# Transition-edge sensor: feedback time and energy resolution from power and pulse readings

## Model and result

A Mo-Cu film with its Sn absorber is modelled as one body of heat capacity $C$ and temperature $T$, under four premises.

1. The film has resistance $R(T,I)$, with $\alpha=\partial\ln R/\partial\ln T>0$ and $\beta=\partial\ln R/\partial\ln I\ge0$. The voltage $V$ across it is constant (stiff bias, no series resistance or inductance), and the body receives the power $VI$.
2. A link carries the power $P=K(T^n-T_b^n)$ to a bath at $T_b<T$. We write $G=nKT^{n-1}$, $\tau=C/G$ and $\theta=T_b/T$.
3. A photon of energy $E$ thermalises instantly at a known time. The response is linear about the steady state, in which $VI=P$.
4. There are two independent, white, Gaussian noise sources, described by one-sided spectral densities. The Johnson voltage has density $4k_BTR\xi$, with $\xi=1$ for $\beta=0$. The phonon power has density $4k_BT^2GF$. The link is ballistic: its ends emit independently, each contributing half the equilibrium noise at its own temperature, so that $F=(1+\theta^{n+1})/2$.

The loop gain and the feedback time are

$$L=\frac{\alpha P}{GT}=\frac{\alpha}{n}(1-\theta^n),\qquad \tau_{\rm eff}=\frac{\tau}{1+L/(1+\beta)}.\tag{1}$$

A photon absorbed at $t=0$ lowers the bias power by

$$-V\,\delta I=A\,e^{-t/\tau_{\rm eff}},\qquad A=\frac{EL}{(1+\beta)\tau}.\tag{2}$$

The optimal linear filter measures $E$ with variance $\sigma^2$ and full width at half maximum $\Delta E=\sqrt{8\ln2}\,\sigma$, where

$$\sigma^2=4k_BT^2C\sqrt{y(F+y)},\qquad y=\frac{\xi}{\alpha L}.\tag{3}$$

For $L\gg1$, $\beta=0$ and $T_b\ll T$ this becomes

$$\Delta E=2.355\,\sqrt{\frac{4k_BT^2C}{\alpha}\sqrt{\frac n2}}.\tag{4}$$

## The inverse problem

The readings below are made for the exercise. The model is given the assumed values $\beta=0$ and $\xi=1$ at all bias currents, so the inferred parameters belong to this model and are not material data. At each of three bath temperatures $T_j$ the bias is set to give the same resistance, which for $\beta=0$ means the same $T$. Pulses from photons of $E=100$ keV are recorded at the lowest bath temperature $T_1$.

| Reading | Bath temperature (mK) | Value | Standard error |
|---|---|---|---|
| Bias power $P_1$ | 40 | 85.0 pW | 0.1 pW |
| Bias power $P_2$ | 60 | 78.2 pW | 0.1 pW |
| Bias power $P_3$ | 90 | 46.3 pW | 0.1 pW |
| Pulse height $A$ | 40 | 8.25 pW | 0.05 pW |
| Decay time $\tau_{\rm eff}$ | 40 | 1.77 ms | 0.01 ms |

The five errors are independent; $E$ and the $T_j$ are taken as free of error. Sought are $n$, $T$, $K$, $C$ and $\alpha$, and the resolution at bath temperature $T_1$. The constant $K$ is represented by the power $P_0=KT^n$.

**Solution.** The bath temperatures form a geometric sequence of ratio $q=1.5$. Put $D_1=P_1-P_2$, $D_2=P_2-P_3$, $r=D_2/D_1$ and $\eta=A\tau_{\rm eff}/E$. For $D_2>D_1>0$ and $0<\eta<1$ the solution is unique:

$$n=\frac{\ln r}{\ln q},\quad P_0=P_1+\frac{D_1}{r-1},\quad T=T_1\left(\frac{P_0}{P_0-P_1}\right)^{1/n},\quad G=\frac{nP_0}{T},\tag{5}$$

$$L=\frac{\eta}{1-\eta},\quad \tau=\frac{\tau_{\rm eff}}{1-\eta},\quad C=G\tau,\quad \alpha=\frac{nP_0L}{P_1}.\tag{6}$$

The readings give $r=4.69$ and $\eta=0.911$, and with errors propagated to first order:

| Quantity | Value | Relative error (%) |
|---|---|---|
| $n$ | 3.81 | 1.5 |
| $P_0$ | 86.8 pW | 0.20 |
| $T$ | 109.9 mK | 0.27 |
| $G$ | 3.01 nW/K | 1.6 |
| $L$ | 10.3 | 9.4 |
| $\tau$ | 20.0 ms | 8.9 |
| $C$ | 60.2 pJ/K | 9.1 |
| $\alpha$ | 40.1 | 9.5 |
| $C/\alpha$ | 1.50 pJ/K | 0.65 |
| $\Delta E$ from (3) | 17.43 eV | 0.37 |

The relative error of the resolution is less than a tenth of that of $C$ or of $\alpha$. With the same parameters the limiting form (4) gives 17.29 eV.

## Proof of the response and the resolution

In the steady state $P=GT(1-\theta^n)/n$, which makes the two forms of $L$ in (1) equal. Let $p$ be an added power and $e$ the Johnson voltage inside the film, so that $V=IR+e$. Take perturbations proportional to $e^{i\omega t}$, with $\omega=2\pi f$. The linearised heat balance, and the linearised circuit equation multiplied by $I$, are

$$(1+i\omega\tau)\,G\,\delta T=V\delta I+p,\qquad (1+\beta)V\delta I+LG\,\delta T+Ie=0.$$

Eliminating $\delta T$ gives

$$V\delta I=-\frac{L}{1+\beta+L}\;\frac{p+Ie\,(1+i\omega\tau)/L}{1+i\omega\tau_{\rm eff}},\tag{7}$$

with $\tau_{\rm eff}$ as in (1). For $p=E\,\delta(t)$ and no noise, the inverse transform is a decaying exponential of height $EL/[(1+\beta+L)\tau_{\rm eff}]$. Since $(1+\beta+L)\tau_{\rm eff}=(1+\beta)\tau$, this is (2).

The numerator of (7) refers both noise sources to the input power. With $I^2R=P=LGT/\alpha$, their combined density is

$$N(f)=4k_BT^2G\left[F+y\,(1+\omega^2\tau^2)\right].$$

Referred to the input, each Fourier component of the record is $E$ plus noise. A linear estimate with weight $g(f)$ on $-\infty<f<\infty$ is unbiased if $\int g\,df=1$, and its variance is $\int|g|^2(N/2)\,df$. By the Cauchy–Schwarz inequality the variance is least for $g\propto1/N$, and then

$$\frac1{\sigma^2}=\int_0^\infty\frac{4\,df}{N(f)}=\frac{1}{4k_BT^2G\,\tau\sqrt{y(F+y)}}.$$

This is (3). The estimate is Gaussian, which gives the factor $\sqrt{8\ln2}$. For $\beta=0$ and $\theta\to0$ we have $F\to1/2$ and $y\to n/\alpha^2=1/(nL^2)$. For $L\gg1$ it follows that $\sqrt{y(F+y)}\to\sqrt{n/2}/\alpha$, which is (4).

## Proof of the inversion

The quantities $P_0-P_j=KT_j^n$ form a geometric sequence of ratio $q^n$. Hence $r=q^n$ and $D_1=(P_0-P_1)(r-1)$. Together with $(T_1/T)^n=(P_0-P_1)/P_0$ these give (5).

By (1) and (2) with $\beta=0$, the pulse area divided by the photon energy is $\eta=L/(1+L)$, and $\tau=(1+L)\tau_{\rm eff}$. With $GT=nP_0$ this gives (6). For general $\beta$ the pulse depends on $L$ and $\beta$ through $L/(1+\beta)$, so its height and decay time cannot test the assumed $\beta=0$.

Because $\tau/L=E/A$ and $y=P_1/(nP_0L^2)$, the ratio $C/\alpha$ and the variance (3) can be written as

$$\frac C\alpha=\frac{P_1E}{AT},\qquad \sigma^2=\frac{4k_BTE}{A}\sqrt{P_1\left(nP_0F+\frac{P_1}{L^2}\right)}.\tag{8}$$

## Propagation of the errors

To first order, each inferred quantity $X$ changes by $d\ln X=\sum_i c_i\,dx_i$ when the readings $x_i$ change. For independent standard errors $s_i$ its relative error is $(\sum_i c_i^2s_i^2)^{1/2}$. The coefficients $c_i$ follow by substituting the differentials below into one another.

**Thermal link.** Differentiating (5) gives

$$dn=\frac1{\ln q}\left(\frac{dP_2-dP_3}{D_2}-\frac{dP_1-dP_2}{D_1}\right),\qquad dP_0=\frac{r^2dP_1-2r\,dP_2+dP_3}{(r-1)^2},$$

$$d\ln T=\frac1n\left(\frac{dP_0}{P_0}-\frac{dP_0-dP_1}{P_0-P_1}-\ln\frac{T}{T_1}\,dn\right),\qquad d\ln G=d\ln(nP_0)-d\ln T.$$

**Pulse.** Since $d\ln\eta=d\ln A+d\ln\tau_{\rm eff}$ and $1/(1-\eta)=1+L$, equation (6) gives

$$d\ln L=(1+L)\,d\ln\eta,\qquad d\ln\tau=d\ln\tau_{\rm eff}+L\,d\ln\eta,$$

$$d\ln C=d\ln G+d\ln\tau,\qquad d\ln\alpha=d\ln L+d\ln(nP_0)-d\ln P_1.$$

The error of 0.83 % in the pulse area is thus amplified by $1+L=11.3$ in the loop gain. The amplified part is common to $C$ and $\alpha$, whose errors have the correlation coefficient 0.998. It cancels in their ratio, for which (8) gives

$$d\ln(C/\alpha)=d\ln P_1-d\ln A-d\ln T.$$

**Resolution.** Let $w=1/(1+\alpha LF)$ be the share of $P_1/L^2$ in the bracket of (8); here $w=0.0048$. Then

$$d\ln\Delta E=\frac{d\ln T-d\ln A}{2}+\frac{1+w}{4}\,d\ln P_1+\frac{1-w}{4}\,d\ln(nP_0F)-\frac w2\,d\ln L,$$

$$dF=-\left(F-\tfrac12\right)\left[\ln\frac{T}{T_1}\,dn+(n+1)\,d\ln T\right].$$

The amplified error of $L$ enters with the weight $w/2$. The sensitivities of the resolution to the two pulse readings are therefore

$$\frac{\partial\ln\Delta E}{\partial\ln A}=-\frac{1+w(1+L)}{2}=−0.527,\qquad \frac{\partial\ln\Delta E}{\partial\ln\tau_{\rm eff}}=-\frac{w(1+L)}{2}=−0.027.$$

Combining all five readings, the model's resolution at 100 keV is $\Delta E=(17.43\pm0.06)$ eV, and the pulse height supplies more than half of the variance of this value.

The relative errors of $C$ and $\alpha$ rise steeply together as the decay time approaches $E/A=1.94$ ms, where $\eta\to1$ and the inferred loop gain diverges. Those of $C/\alpha$ and $\Delta E$ stay below 1 % over the whole range shown. The curves are the first-order errors as functions of the reading $\tau_{\rm eff}$, with $A=8.25$ pW, the three bias powers and all five standard errors held at their tabulated values.

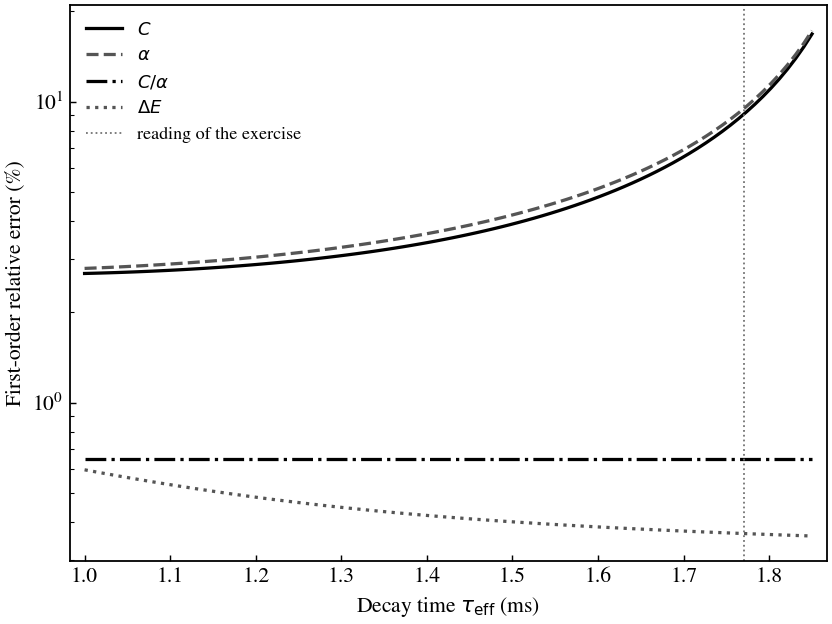

